# The Bogoliubov inequality and Hohenberg's theorem

## Premises and conventions

I consider identical particles of mass $m$ in a periodic box of volume $V=L^d$, with $d=1$, $2$ or $3$. I treat spinless bosons first and spin-1/2 fermions afterwards. The Bose field is

$$\psi(\mathbf r)=V^{-1/2}\sum_{\mathbf q}a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r},\qquad [a_{\mathbf q},a_{\mathbf p}^\dagger]=\delta_{\mathbf q\mathbf p},\qquad [a_{\mathbf q},a_{\mathbf p}]=0 .$$

The grand-canonical Hamiltonian is

$$H=K+U-\mu\hat N+H_s,\qquad K=\sum_{\mathbf q}e_q\,a_{\mathbf q}^\dagger a_{\mathbf q},\qquad e_q=\frac{\hbar^2q^2}{2m},$$

where $\hat N$ is the number operator and $H_s$ is a source defined below. My premises are these.

1. The interaction $U$ multiplies a many-particle wave function by a real, translation-invariant function of the positions.
2. The state is thermal, $\langle X\rangle=Z^{-1}\mathrm{Tr}\,(e^{-\beta H}X)$ with $Z=\mathrm{Tr}\,e^{-\beta H}$, $\beta=1/k_BT$ and $T>0$. The traces that occur converge absolutely.
3. For each box and source, $\mu$ is chosen so that $N=\langle\hat N\rangle=nV$, with a fixed finite density $n$.

Without a source, $H$ commutes with $\hat N$ and $\langle a_0\rangle=0$ in any finite box. I therefore break the phase symmetry with

$$H_s=-\varepsilon\sqrt N\,(a_0+a_0^\dagger),$$

where $\varepsilon>0$ is an energy, and define the condensate density as

$$n_0=|\langle\psi\rangle|^2=\frac{|\langle a_0\rangle|^2}{V}.$$

The Cauchy–Schwarz inequality gives $|\langle a_0\rangle|^2\le\langle a_0^\dagger a_0\rangle\le N$, so $n_0\le n$. By long-range order I mean an order parameter that stays nonzero when $V\to\infty$ is taken first and $\varepsilon\to0$ second, along sequences on which the limits exist. For $\mathbf k\ne0$ I write $n_{\mathbf k}=\langle a_{\mathbf k}^\dagger a_{\mathbf k}\rangle$, which is a pure number, whereas $n_0$ is a density.

## The Bogoliubov inequality

Let $|i\rangle$ be the eigenstates of $H$, with energies $E_i$ and probabilities $p_i=e^{-\beta E_i}/Z$. For two operators I define

$$(X,Y)=\sum_{ij}X_{ij}^*\,Y_{ij}\,w_{ij},\qquad w_{ij}=\frac{p_i-p_j}{E_j-E_i},$$

with the limiting value $w_{ij}=\beta p_i$ when $E_i=E_j$. Since $p_i$ decreases with $E_i$, every weight is positive. The form is thus a scalar product and obeys

$$|(X,Y)|^2\le(X,X)\,(Y,Y).\tag{1}$$

To bound the weights I use $(p_i-p_j)/(p_i+p_j)=\tanh[\beta(E_j-E_i)/2]$ and $(\tanh x)/x\le1$:

$$w_{ij}=(p_i+p_j)\,\frac{\tanh[\beta(E_j-E_i)/2]}{E_j-E_i}\le\frac\beta2\,(p_i+p_j).$$

The sums of $|X_{ij}|^2p_i$ and $|X_{ij}|^2p_j$ are $\langle XX^\dagger\rangle$ and $\langle X^\dagger X\rangle$. With braces for the anticommutator,

$$(X,X)\le\frac\beta2\,\langle\{X,X^\dagger\}\rangle.\tag{2}$$

Now I take two operators $A$ and $C$ and set $X=A^\dagger$, $Y=[C,H]$. The matrix element $Y_{ij}=(E_j-E_i)C_{ij}$ cancels the denominator of $w_{ij}$, which leaves

$$(X,Y)=\sum_{ij}A_{ji}C_{ij}(p_i-p_j)=\langle[C,A]\rangle,$$

$$(Y,Y)=\sum_{ij}|C_{ij}|^2(E_j-E_i)(p_i-p_j)=\langle[[C,H],C^\dagger]\rangle\ge0 .$$

Inserting these and (2) into (1) gives the Bogoliubov inequality,

$$\tfrac12\langle\{A,A^\dagger\}\rangle\;\langle[[C,H],C^\dagger]\rangle\ge k_BT\,|\langle[C,A]\rangle|^2.\tag{3}$$

The proof made no use of the particle statistics, so (3) holds for fermions too.

## The density double commutator

For $C$ I choose a Fourier component of the density,

$$\rho_{\mathbf k}=\int d^dr\,e^{-i\mathbf k\cdot\mathbf r}\,\psi^\dagger\psi=\sum_{\mathbf q}a_{\mathbf q}^\dagger a_{\mathbf q+\mathbf k},\qquad\rho_{\mathbf k}^\dagger=\rho_{-\mathbf k}.$$

The commutation rules give

$$[\rho_{\mathbf k},a_{\mathbf p}^\dagger]=a_{\mathbf p-\mathbf k}^\dagger,\qquad[\rho_{\mathbf k},a_{\mathbf p}]=-a_{\mathbf p+\mathbf k}.\tag{4}$$

On a many-particle wave function, $\rho_{\mathbf k}$ acts as multiplication by $\sum_je^{-i\mathbf k\cdot\mathbf r_j}$. It therefore commutes with $\hat N$ and, by premise 1, with $U$. The kinetic energy and the source remain.

For the kinetic energy, (4) yields

$$[\rho_{\mathbf k},K]=\sum_{\mathbf q}(e_{|\mathbf q+\mathbf k|}-e_q)\,a_{\mathbf q}^\dagger a_{\mathbf q+\mathbf k},$$

$$[a_{\mathbf q}^\dagger a_{\mathbf q+\mathbf k},\rho_{\mathbf k}^\dagger]=a_{\mathbf q}^\dagger a_{\mathbf q}-a_{\mathbf q+\mathbf k}^\dagger a_{\mathbf q+\mathbf k}.$$

I combine the two and shift the summation variable in the second term:

$$[[\rho_{\mathbf k},K],\rho_{\mathbf k}^\dagger]=\sum_{\mathbf q}\left(e_{|\mathbf q+\mathbf k|}+e_{|\mathbf q-\mathbf k|}-2e_q\right)a_{\mathbf q}^\dagger a_{\mathbf q}=\frac{\hbar^2k^2}{m}\,\hat N.\tag{5}$$

For the source, (4) gives $[\rho_{\mathbf k},H_s]=-\varepsilon\sqrt N\,(a_{-\mathbf k}^\dagger-a_{\mathbf k})$, and then

$$[[\rho_{\mathbf k},H_s],\rho_{\mathbf k}^\dagger]=\varepsilon\sqrt N\,(a_0^\dagger+a_0).$$

Its expectation value is at most $2\varepsilon N$, because $|\langle a_0\rangle|\le\sqrt N$. I express the source strength through a length $\lambda$, which grows without limit as $\varepsilon\to0$, and obtain

$$\langle[[\rho_{\mathbf k},H],\rho_{\mathbf k}^\dagger]\rangle\le\frac{N\hbar^2}{m}\left(k^2+\lambda^{-2}\right),\qquad\lambda=\frac{\hbar}{\sqrt{2m\varepsilon}}.\tag{6}$$

## Bosons

I take $A=a_{\mathbf k}^\dagger$ with $\mathbf k\ne0$. Then $\tfrac12\langle\{A,A^\dagger\}\rangle=n_{\mathbf k}+\tfrac12$. By (4), $[\rho_{\mathbf k},a_{\mathbf k}^\dagger]=a_0^\dagger$, so the right side of (3) is $k_BT\,Vn_0$. With (6) and $N=nV$,

$$n_{\mathbf k}+\frac12\ge\frac{mk_BT}{\hbar^2}\,\frac{n_0}{n}\,\frac1{k^2+\lambda^{-2}}.\tag{7}$$

In the ordered limit, $V\to\infty$ and then $\lambda\to\infty$, this becomes

$$n_{\mathbf k}+\frac12\ge\frac{mk_BT\,n_0}{n\hbar^2k^2}.$$

A condensate thus requires a minimum occupation of the long-wavelength modes. The number of particles available to them is limited:

$$\sum_{\mathbf k\ne0}n_{\mathbf k}=N-\langle a_0^\dagger a_0\rangle\le V(n-n_0).$$

I sum (7) over $0<k<k_c$, where $k_c$ is any fixed wave number, and divide by $V$. The cutoff keeps the sum of the terms $\tfrac12$ finite. At fixed $\lambda$ the right side of (7) is bounded and continuous in $\mathbf k$, so its sum becomes an integral as $V\to\infty$:

$$n-n_0+\frac{\Omega_d}2\ge\frac{mk_BT}{\hbar^2}\,\frac{n_0}{n}\,J_d,$$

$$\Omega_d=\int_{k<k_c}\frac{d^dk}{(2\pi)^d},\qquad J_d(k_c,\lambda)=\int_{k<k_c}\frac{d^dk}{(2\pi)^d}\,\frac1{k^2+\lambda^{-2}}.$$

Solving for the condensate fraction, I find

$$\frac{n_0}{n}\le\frac{n+\Omega_d/2}{n+mk_BT\,J_d/\hbar^2}.\tag{8}$$

The radial measures in one, two and three dimensions are $dk/\pi$, $k\,dk/2\pi$ and $k^2dk/2\pi^2$. They give

$$J_1=\frac\lambda\pi\arctan(k_c\lambda),\qquad J_2=\frac1{4\pi}\ln\left(1+k_c^2\lambda^2\right),\qquad J_3=\frac1{2\pi^2}\left[k_c-\frac{\arctan(k_c\lambda)}{\lambda}\right].$$

As $\lambda\to\infty$, $J_1$ diverges linearly and $J_2$ logarithmically, while the numerator of (8) stays fixed. Hence $n_0\to0$ in one and two dimensions at every $T>0$. In three dimensions $J_3$ tends to $k_c/2\pi^2$, and (8) does not force $n_0$ to vanish.

## Fermion pairs

Now let $\psi_\uparrow$ and $\psi_\downarrow$ be anticommuting fields, with $K$, $\hat N$ and $\rho_{\mathbf k}$ summed over spin. Equation (4) holds for each spin, so (5) is unchanged, and $U$ still commutes with $\rho_{\mathbf k}$.

For a function $f$ I define a creation operator centred at $\mathbf R$,

$$c_\sigma^\dagger[f]=\int d^ds\,f(\mathbf s)\,\psi_\sigma^\dagger(\mathbf R+\mathbf s).$$

The non-negative operators $c^\dagger c$ and $cc^\dagger$ add up to $\|f\|^2=\int d^ds\,|f|^2$, so the operator norm of $c_\sigma^\dagger[f]$ is at most $\|f\|$. I choose two normalised orbitals $u$ and $v$ that vanish beyond a fixed radius $\ell<L/2$. The pair operator and its source are

$$B^\dagger(\mathbf R)=c_\uparrow^\dagger[u]\,c_\downarrow^\dagger[v],\qquad H_s=-\frac{\varepsilon n}4\int d^dR\,(B+B^\dagger).$$

The norm of $B$ is at most 1. The order parameter $\Delta=\langle B(\mathbf R)\rangle$ is independent of $\mathbf R$, because $H$ is translation invariant.

A commutator with the density multiplies an orbital by a phase:

$$[\rho_{\mathbf k},c_\sigma^\dagger[f]]=e^{-i\mathbf k\cdot\mathbf R}\,c_\sigma^\dagger[fe^{-i\mathbf k\cdot\mathbf s}].$$

By the product rule, the double commutator of $B^\dagger$ consists of four terms of norm at most 1, and so does that of $B$. Multiplied by $\varepsilon n/4$ and integrated over $\mathbf R$, these eight terms contribute at most $2\varepsilon N$, and (6) holds again.

For the single commutator I write $e^{-i\mathbf k\cdot\mathbf s}=1+\eta(\mathbf s)$, with $|\eta|\le k\ell$ wherever the orbitals are nonzero. This gives

$$[\rho_{\mathbf k},B^\dagger]=e^{-i\mathbf k\cdot\mathbf R}\,(2B^\dagger+G),\qquad G=c_\uparrow^\dagger[u\eta]\,c_\downarrow^\dagger[v]+c_\uparrow^\dagger[u]\,c_\downarrow^\dagger[v\eta],$$

and the norm of $G$ is at most $2k\ell$. In (3) I now use

$$A_{\mathbf k}=V^{-1/2}\int d^dR\,e^{i\mathbf k\cdot\mathbf R}\,B^\dagger(\mathbf R),\qquad|\langle[\rho_{\mathbf k},A_{\mathbf k}]\rangle|\ge2\sqrt V\,(|\Delta|-k\ell).$$

Suppose that $|\Delta|\ge\delta$ for some fixed $\delta>0$ as the limits are taken. For $k<\delta/2\ell$ the last expression is then at least $\sqrt V\,\delta$, and (3) with (6) gives

$$S_{\mathbf k}\equiv\tfrac12\langle\{A_{\mathbf k},A_{\mathbf k}^\dagger\}\rangle\ge\frac{mk_BT\,\delta^2}{n\hbar^2\,(k^2+\lambda^{-2})}.$$

Every $S_{\mathbf k}$ is non-negative, and Parseval's theorem limits their sum:

$$\sum_{\mathbf k}S_{\mathbf k}=\int d^dR\;\tfrac12\langle\{B,B^\dagger\}\rangle\le V.$$

Summing over $k<\delta/2\ell$ and letting $V\to\infty$, I arrive at

$$\frac{mk_BT\,\delta^2}{n\hbar^2}\,J_d\!\left(\frac{\delta}{2\ell},\lambda\right)\le1.\tag{9}$$

For $d=1$ and $d=2$ the left side diverges as $\lambda\to\infty$, which contradicts the supposition. Hence $\Delta\to0$ for every such choice of $u$ and $v$.

Together, (8) and (9) give **Hohenberg's theorem**: under premises 1 to 3, in one and two dimensions at $T>0$, neither a Bose condensate nor the pair amplitude $\Delta$ survives the removal of its source.

## Numerical illustration: a superconducting monolayer

As a model for a superconducting monolayer such as NbSe₂, I take an infinite two-dimensional gas of pairs, each treated as a point boson obeying premises 1 to 3. I assume a pair mass of 2 electron masses and a pair density of 10¹² cm⁻², and I set the temperature to 3 K. The results belong to this model and are not properties of NbSe₂.

I choose $k_c=\sqrt n$, so that $\Omega_2=n/4\pi$. Inequality (8) becomes

$$\frac{n_0}{n}\le f_{\max}(\lambda)=\frac{1+1/(8\pi)}{1+\theta\ln(1+n\lambda^2)},\qquad\theta=\frac{mk_BT}{4\pi\hbar^2n}.\tag{10}$$

The parameters give $\theta$ = 0.0540. For three source strengths $\varepsilon=\hbar^2/(2m\lambda^2)$ the bound is:

| $\lambda$ (nm) | $\varepsilon$ (eV) | $f_{\max}$ |
|---|---|---|
| 100 | 1.90 × 10⁻⁶ | 0.832 |
| 10⁴ | 1.90 × 10⁻¹⁰ | 0.596 |
| 10⁶ | 1.90 × 10⁻¹⁴ | 0.464 |

Inverting (10), I find that the bound reaches a given value $f_*$ at

$$\lambda_*=n^{-1/2}\left[\exp\left(\frac{[1+1/(8\pi)]/f_*-1}{\theta}\right)-1\right]^{1/2}.$$

For $f_*=1/10$ this is 6.2 × 10²⁹ m. The model's condensate fraction vanishes as the source is removed, but the bound falls as the inverse logarithm of $\lambda$: at the weakest source in the table it still leaves room for a fraction above 2/5.

The upper bound (8) on the condensate fraction $n_0/n$ is plotted against $\lambda$ for the monolayer and for gases in one and three dimensions with the same mass, the same temperature of 3 K and the same spacing $n^{-1/d}$ = 10 nm, each with $k_c=n^{1/d}$. As the source weakens, the bound falls as $1/\lambda$ in one dimension and only as the inverse logarithm in two. In three dimensions it levels off at 0.975 and does not exclude a condensate.

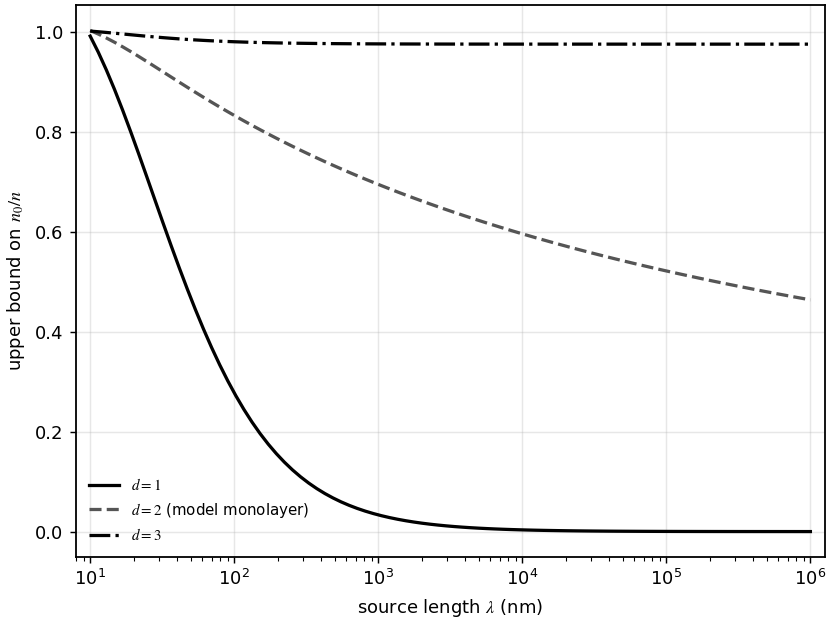

